# Optimum charge-exchange length for a fast Cl beamA Cl⁺ beam crosses a uniform ideal gas of density $n$, where charge exchange turns it into fast Cl neutrals that etch polysilicon. A neutral is **useful** if it travels within the acceptance angle about the wafer normal. With $s=nx$ the gas column crossed, the constant cross sections are:

- $q$: an ion becomes a useful neutral
- $a\ge q$: an ion is lost from the beam by any process, conversion included
- $b>0$: a useful neutral is scattered outside the acceptance angle

Lost particles do not return, and $a\ne b$. $I$ and $N$ are the ion and useful-neutral fluxes, with $I(0)=I_0$ and $N(0)=0$. The yield per ion is $Y=N/I_0$.

The model system has assumed cross sections $q=$ 30 Å², $a=$ 40 Å² and $b=$ 10 Å². The gas is at 0.5 Pa and 300 K, and the cell can be set to any length up to $L_{\max}=$ 20 cm.

## Wrong attempt (do not use)

The ions decay as $I=I_0e^{-as}$. Each conversion adds a fast neutral, and scattering does not destroy it, so

$$\frac{dN}{ds}=qI \quad\Rightarrow\quad Y_{\text{wrong}}=\frac{q}{a}\left(1-e^{-as}\right).$$

This rises with $s$ at every length. The wrong conclusion is to use the full 20 cm, with a predicted yield of 0.750.

## Symptom

As $s\to\infty$, $Y_{\text{wrong}}\to q/a$: a directed beam survives any thickness of gas. Yet the ions that feed it have died out, and each neutral already formed is eventually scattered out of the acceptance angle. The useful yield must tend to zero. In the full cell, a neutral formed at the entrance stays useful with probability $e^{-bnL_{\max}}=$ 0.0894.

## Faulty line

The faulty line is $dN/ds=qI$. It counts neutrals scattered outside the acceptance angle as useful flux. The missing term is $-bN$.

## Mended derivation

$$\frac{dN}{ds}=qI_0e^{-as}-bN$$

Multiplying by $e^{bs}$ gives

$$\frac{d}{ds}\left(Ne^{bs}\right)=qI_0e^{-(a-b)s}.$$

Integrating from $N(0)=0$,

$$Y(s)=\frac{q}{a-b}\left(e^{-bs}-e^{-as}\right).$$

The slope is

$$\frac{dY}{ds}=\frac{q\,e^{-bs}}{a-b}\left[a\,e^{-(a-b)s}-b\right].$$

It is positive below its single zero and negative above it, whether $a>b$ or $a<b$. The maximum is therefore at

$$\boxed{nL^*=\frac{\ln(a/b)}{a-b}}$$

At the maximum $qI=bN$, so $Y=(q/b)e^{-anL^*}$. Since $e^{-anL^*}=(b/a)^{a/(a-b)}$,

$$\boxed{Y^*=\frac{q}{a}\left(\frac{b}{a}\right)^{b/(a-b)}}$$

## Size of the error

With $n=p/(k_BT)$, the model gives:

| | Length (cm) | Useful yield per ion |
|---|---|---|
| Wrong prediction | 20 | 0.750 |
| Actual yield at that length | 20 | 0.0894 |
| Optimum | 3.83 | 0.472 |

The slip makes the cell longer than the optimum by a factor of 5.22 and overstates its useful yield by a factor of 8.39. The optimum cell delivers 5.29 times the useful flux of the full-length cell. If each useful neutral removes the same mean number of silicon atoms, the rates of polysilicon removal by these neutrals stand in that same ratio.

How does the missing scattering term change the yield as the cell is lengthened? The wrong and the mended yield are plotted against the cell length $L$, with the gas held at 0.5 Pa and 300 K and the cross sections at $q=$ 30 Å², $a=$ 40 Å² and $b=$ 10 Å². The two agree for very short cells, but the wrong yield then climbs to a plateau, while the mended one peaks at $L^*=$ 3.83 cm and falls steadily beyond it.

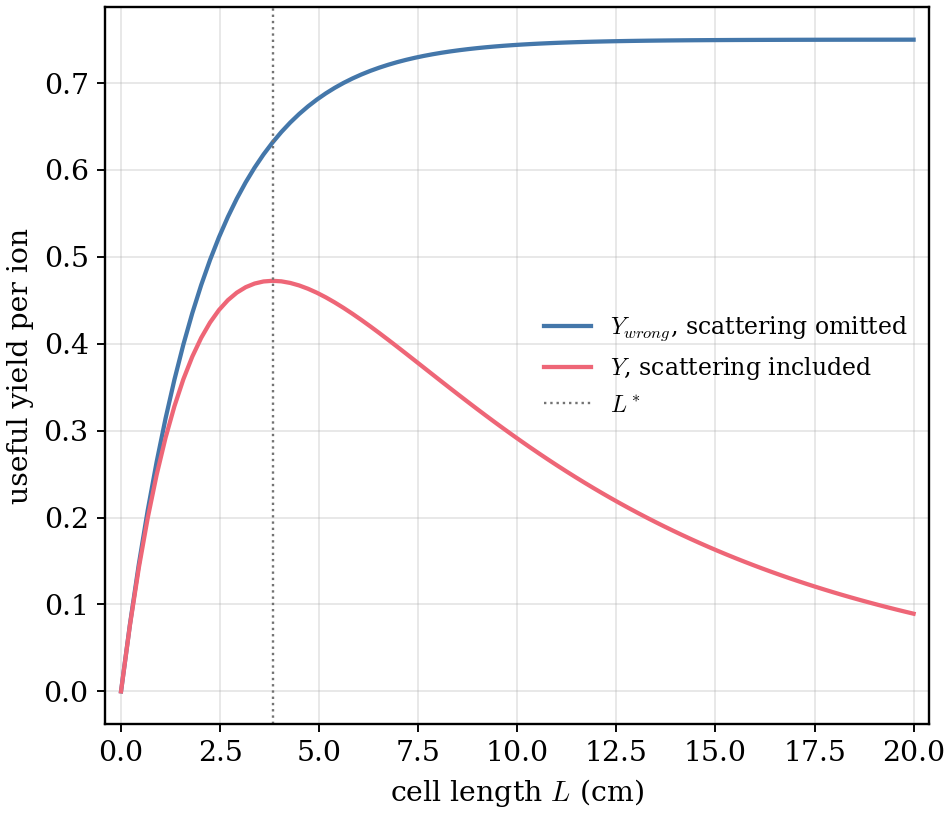

